How long is the dopant tail after switching off phosphine or arsine in silicon CVD?

I am modelling a silicon film that grows in a single-wafer reactor at 100 nm per minute. Its lower part is doped from phosphine or arsine to 10¹⁹ cm⁻³. I then close the dopant valve and leave the silicon precursor flowing, and I want the concentration to be down to 10¹⁷ cm⁻³ within the next 50 nm.

My first estimate of the decay length was the growth rate times the flushing time of the chamber. That leaves out the dopant already sitting on the growing surface when the valve closes. How do I include it, what sets the length of the tail, and does fast growth make the transition sharper or broader?

Answer

Treat the dopant on the surface as a reservoir that empties through two channels: burial in the film and desorption into the gas. Burial removes a fixed fraction per thickness grown, desorption removes a fixed fraction per time elapsed, and the growth rate converts one measure into the other.

Conventions and premises

The valve closes at t = 0. The height z is measured from the position of the surface at that moment and increases in the growth direction. The growth rate is R = dz/dt.

P1. The surface is flat, laterally uniform and at constant temperature. It has N sites per unit area, of which a fraction θ < 1 holds a dopant atom. The reservoir therefore contains Nθ atoms per unit area, and these do not count as part of the film until they are buried.

P2. The film has a constant number n of atoms per unit volume, silicon and dopant together. The material being buried has the dopant atomic fraction κθ, with κ a constant. Its dopant concentration is c = κnθ.

P3. Desorption is of first order: kNθ dopant atoms leave per unit area and time, with k a constant. They do not return.

P4. The gas delivers S dopant atoms per unit area and time to the reservoir. S is proportional to the partial pressure of the hydride and independent of θ.

P5. Buried atoms do not move, either through the bulk or along grain boundaries. The profile c(z) thus records the coverage at the moment when the surface passed the height z.

Phosphorus and arsenic obey the same equations in this model, each with its own κ and k.

Problem 1. The reservoir before shut-off

Write the balance of dopant atoms on the surface. For a constant supply S₀ and a constant growth rate, find the steady coverage θ₀, and express the content of the reservoir through the concentration c₀ in the doped film.

Solution. In a time dt the film gains a thickness R dt, which contains nR dt atoms per unit area. A fraction κθ of them are dopant atoms, so the burial flux is κnRθ. Supply minus burial minus desorption gives

N dθ/dt = S − κnRθ − kNθ.   (1)

Define the burial length

λ = N/(κn).   (2)

Here N/n is the thickness of film that contains as many atoms as the surface has sites. A small κ, meaning a surface much richer in dopant than the film below it, makes λ many such layers long. Dividing (1) by N gives

dθ/dt = S/N − (R/λ + k)θ.   (3)

In the steady state the left side vanishes, so θ₀ = S₀/[N(R/λ + k)] and c₀ = κnθ₀. Eliminating θ₀ with (2) gives

Nθ₀ = c₀λ.   (4)

The surface holds as much dopant as a slab of the doped film of thickness λ. This amount is still there when the valve closes.

Problem 2. The tail after a sudden shut-off

Let S drop from S₀ to zero at t = 0. Find the concentration for an arbitrary growth history R(t) ≥ 0, and then for constant R. At what height does it reach a target value c₁ < c₀?

Solution. Put S = 0 in (3), divide by θ and use R dt = dz:

d ln θ = −dz/λ − k dt.

Both terms integrate directly, whatever R(t) is. Since c is proportional to θ,

c = c₀ exp(−z/λ − kt),   (5)

where t is the time at which the material at height z was buried. For constant R this time is t = z/R, and both terms in the exponent become proportional to z:

c(z) = c₀ exp(−z/Δ),   (6)

1/Δ = 1/λ + k/R = κn/N + k/R.   (7)

This is the tail length under P1 to P5, for sudden shut-off and constant growth rate. The two channels act in parallel, so their inverse lengths add, and Δ is shorter than both the burial length λ and the desorption length R/k. In time, the reservoir decays with the constant

τ = Δ/R = 1/(R/λ + k).

The length Δ belongs to a fall by a factor e. A fall by a factor of ten takes Δ ln 10, and the target is reached at

z₁ = Δ ln(c₀/c₁).   (8)

The supply S₀ does not appear in (7). Heavier doping therefore leaves the slope of ln c unchanged and moves z₁ outwards through the logarithm in (8).

Problem 3. Where the stored dopant goes

For the profile (6), find the number of dopant atoms per unit area that end up in the tail and the number that desorb. Check that together they account for the reservoir.

Solution. The dose in the tail is the integral of (6) over z from 0 to ∞, which is Q = c₀Δ. By (4) the reservoir started with c₀λ, so the buried fraction is

f = Δ/λ = R/(R + R*), with R* = kλ.   (9)

The desorbed amount is the integral of kNθ₀ exp(−t/τ) over t from 0 to ∞, which is Nθ₀kτ. Its share of the reservoir is kτ = kΔ/R. Multiplying (7) by Δ gives

1 = Δ/λ + kΔ/R,

so this share is 1 − f and the atoms are all accounted for. At the crossover rate R = R*, half of the reservoir is buried and half desorbs.

Problem 4. The effect of the growth rate

Keep κ and k fixed and vary R from run to run. Does faster growth sharpen the transition? How can λ and k be recovered from tails grown at two different rates?

Solution. By (9),

Δ = λR/(R + R*),

which increases with R for any k > 0. For R ≪ R* it approaches R/k: desorption empties the reservoir in a time 1/k, and the tail is the thickness grown in that time. For R ≫ R* it approaches λ: the reservoir is buried before it has time to desorb. Differentiating the logarithm gives the sensitivity between these limits,

d ln Δ/d ln R = R*/(R + R*) = 1 − f.   (10)

Faster growth therefore broadens the transition, up to the ceiling λ. The decay time τ = 1/(R/λ + k) falls as R rises, so the transition takes less time while occupying more thickness.

How far can faster growth lengthen the tail? The plot shows Δ against R on logarithmic axes for the model film of Problem 8, whose assumed parameters give λ = 28 nm and k = 0.02 s⁻¹. The tail follows the desorption length R/k at slow growth, reaches λ/2 at the crossover rate R* = 33.6 nm/min, and then levels off towards λ, so that no increase of the rate beyond R* can more than double it.

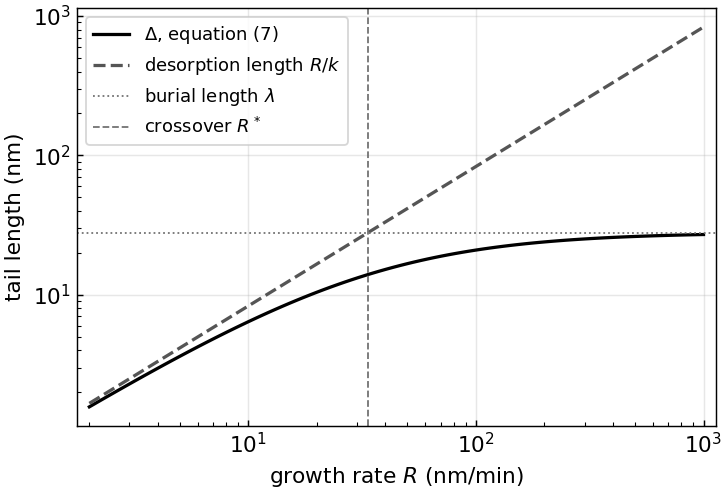

By (7), a plot of 1/Δ against 1/R is a straight line with slope k and intercept 1/λ. Two runs with rates R_A and R_B and tail lengths Δ_A and Δ_B fix the line:

k = (1/Δ_A − 1/Δ_B)/(1/R_A − 1/R_B),

1/λ = (R_B/Δ_B − R_A/Δ_A)/(R_B − R_A).

The tail lengths determine N and κ through the combination N/(κn), and cannot separate the two.

Problem 5. A chamber that takes time to flush

Replace the sudden shut-off by a well-mixed chamber from which the hydride is removed at a rate proportional to its partial pressure, with time constant τ_g. Find the profile at constant R.

Solution. The partial pressure falls as exp(−t/τ_g), and by P4 so does the supply: S = S₀ exp(−t/τ_g). The steady state of Problem 1 gives S₀ = Nθ₀/τ. Define the flushing length ℓ = Rτ_g, which is the first estimate made in the question. Inserting S in (3), multiplying by κn and changing from t to z gives

dc/dz = [c₀ exp(−z/ℓ) − c]/Δ.

For ℓ ≠ Δ, a trial term A exp(−z/ℓ) satisfies this equation if A = −c₀ℓ/(Δ − ℓ). Add the homogeneous solution, proportional to exp(−z/Δ), with the amplitude that makes c(0) = c₀:

c(z) = c₀ [Δ exp(−z/Δ) − ℓ exp(−z/ℓ)]/(Δ − ℓ).   (11)

In the limit ℓ → Δ this becomes c₀(1 + z/Δ) exp(−z/Δ). The profile starts with zero slope, because supply and loss still balance at t = 0, and its dose is c₀(Δ + ℓ).

At large z the exponential with the longer of the two lengths dominates. The flushing length thus sets the far tail if τ_g > τ. If τ_g < τ, the far tail is c₀[Δ/(Δ − ℓ)] exp(−z/Δ), which is the profile (6) shifted outwards by

z_s = Δ ln[Δ/(Δ − ℓ)].   (12)

For ℓ ≪ Δ the shift approaches ℓ. A quickly flushed chamber displaces the far tail and leaves its decay length at the value (7).

Problem 6. A dopant that slows the growth

Return to sudden shut-off, and suppose that adsorbed dopant blocks growth, so that the rate is R(1 − bθ). Here R is the rate on the clean surface, b is a positive constant and bθ₀ < 1. Find the height at which the coverage has fallen to θ.

Solution. Keep Δ and f as defined by (7) and (9) with the clean-surface rate. The two equations of motion are

dz/dt = R(1 − bθ),

dθ/dt = −[R(1 − bθ)/λ + k]θ = −(R/Δ)(1 − fbθ)θ.

Divide the first by the second and split into partial fractions:

dz/dθ = −Δ(1 − bθ)/[θ(1 − fbθ)] = −Δ/θ + Δ(1 − f)b/(1 − fbθ).

Integrating from θ₀ to θ and using Δ/f = λ gives

z = Δ ln(θ₀/θ) − λ(1 − f) ln[(1 − fbθ)/(1 − fbθ₀)].   (13)

For k > 0 the second term shortens the tail, since slower growth leaves more time for desorption in each layer. The local decay length, −dz/d ln θ, is Δ(1 − bθ)/(1 − fbθ) and tends to Δ as the surface clears. For k = 0 we have f = 1 and the second term vanishes, in agreement with (5): without desorption the profile is independent of the growth history.

Problem 7. A dopant that desorbs in pairs

Take sudden shut-off and constant R, but replace P3 by a second-order law, representing loss as P₂ or As₂: k₂Nθ² atoms leave per unit area and time. Start from the same θ₀ and find the profile.

Solution. The balance becomes

dθ/dt = −Rθ/λ − k₂θ².

The substitution y = θ₀/θ = c₀/c makes it linear:

dy/dt = Ry/λ + k₂θ₀.   (14)

With g = k₂θ₀λ/R, this reads dy/dz = (y + g)/λ, so y + g grows as exp(z/λ). Since y = 1 at z = 0,

c(z) = c₀/[(1 + g) exp(z/λ) − g].   (15)

Solving for the height at which c = c₁ gives

z₁ = λ ln[(c₀/c₁ + g)/(1 + g)].   (16)

The local decay length starts at λ/(1 + g) and tends to λ at large z, because the desorption flux falls as θ² while the burial flux falls as θ. Compared with the profile for burial alone, c₀ exp(−z/λ), pair desorption thus divides the far tail by 1 + g and leaves its decay length at λ. The constant term k/R in (7) rests on the first-order law P3.

Problem 8. Single-wafer growth at 100 nm per minute

Take R = 100 nm/min, c₀ = 10¹⁹ cm⁻³, c₁ = 10¹⁷ cm⁻³ and an allowed thickness L = 50 nm. Assume the following parameters for a model film and chamber:

n = 5 × 10²² cm⁻³
N = 7 × 10¹⁴ cm⁻²
κ = 0.005
k = 0.02 s⁻¹
τ_g = 2 s

All the results below belong to this model.

(a) Find the tail for a sudden shut-off, and its dependence on R.
(b) Find how flushing, blocking and pair desorption, taken one at a time, change z₁.
(c) Find a growth schedule that reaches c₁ at the height L.

Solution to (a). The initial coverage is θ₀ = c₀/(κn) = 0.0400, which satisfies P1. The reservoir holds Nθ₀ = 2.80 × 10¹³ cm⁻². The burial length (2) is λ = 28 nm and the desorption length is R/k = 83.3 nm. Equation (7) then gives

Δ = 21.0 nm,

or 48.3 nm per factor of ten, with a decay time τ = 12.6 s. By (8) the target is reached at z₁ = 96.5 nm, which exceeds L.

The crossover rate is R* = 33.6 nm/min. The process runs above it, so burial is the larger channel: a fraction f = 0.749 of the reservoir enters the film, making a dose Q = 2.10 × 10¹³ cm⁻². The sensitivity (10) is 0.251. At other growth rates, with the same κ, k and c₀, equations (7) and (8) give:

R = 10 nm/min:  Δ = 6.42 nm,  z₁ = 29.6 nm
R = 30 nm/min:  Δ = 13.2 nm,  z₁ = 60.8 nm
R = 100 nm/min:  Δ = 21.0 nm,  z₁ = 96.5 nm
R = 300 nm/min:  Δ = 25.2 nm,  z₁ = 116 nm
R → ∞:  Δ = 28 nm,  z₁ = 129 nm

Solution to (b). The flushing length is ℓ = 3.33 nm. A tail with this decay length would reach c₁ at ℓ ln(c₀/c₁) = 15.4 nm, inside the allowed thickness. But ℓ < Δ, so the surface reservoir sets the far tail. Solving (11) for c = c₁ gives z₁ = 100 nm, which is the value of part (a) plus the shift (12), z_s = 3.63 nm.

For blocking, assume b = 5, so that growth starts at a fraction 0.80 of the clean-surface rate. Equation (13) with θ = θ₀c₁/c₀ gives z₁ = 95.4 nm, shorter than in part (a) by 1.13 nm.

For pair desorption, assume k₂θ₀ = k, so that the desorption flux at t = 0 equals that of part (a). Then g = 0.336, and (16) gives z₁ = 121 nm. Of the three modifications this one moves z₁ the most, and all three leave z₁ above L.

Solution to (c). Return to sudden shut-off and first-order desorption, without blocking. By (5), the concentration at the height L depends on the schedule through the total elapsed time alone. Setting it equal to c₁ gives the time required:

t_L = [ln(c₀/c₁) − L/λ]/k = 141 s.

Growing the thickness L at the full rate takes L/R = 30 s. One way to supply the missing time is to grow at the lower constant rate L/t_L = 21.3 nm/min. Another is to stop the silicon precursor together with the dopant, wait for

t_p = t_L − L/R = 111 s,

and then resume at the full rate. Both schedules assume that κ and k keep their values, including during the pause.

The two schedules end at the same concentration but bury different doses between z = 0 and L. Slow growth gives an exponential with decay length L/ln(c₀/c₁), and hence the dose

(c₀ − c₁)L/ln(c₀/c₁) = 1.07 × 10¹³ cm⁻².

The pause multiplies the whole profile (6) by exp(−kt_p), and gives the smaller dose

c₀Δ exp(−kt_p)[1 − exp(−L/Δ)] = 2.07 × 10¹² cm⁻².

Among all schedules of total duration t_L whose rate does not exceed R, the surface must pass the height z no later than t_L − (L − z)/R. Pausing first attains this bound at every height, so by (5) it gives the lowest concentration throughout the layer.

The length of the pause depends on the desorption law. With pair desorption, (14) at zero growth rate gives y = 1 + k₂θ₀t_p at the end of the pause. During the growth that follows, y + g is multiplied by exp(L/λ). Requiring y = c₀/c₁ at the height L gives

t_p = [(c₀/c₁ + g) exp(−L/λ) − g − 1]/(k₂θ₀) = 774 s.

With first-order desorption, then, the model film grown at 100 nm per minute has a tail length of 21.0 nm and needs 96.5 nm to fall from c₀ to c₁. A pause of 111 s at shut-off brings that distance down to 50 nm.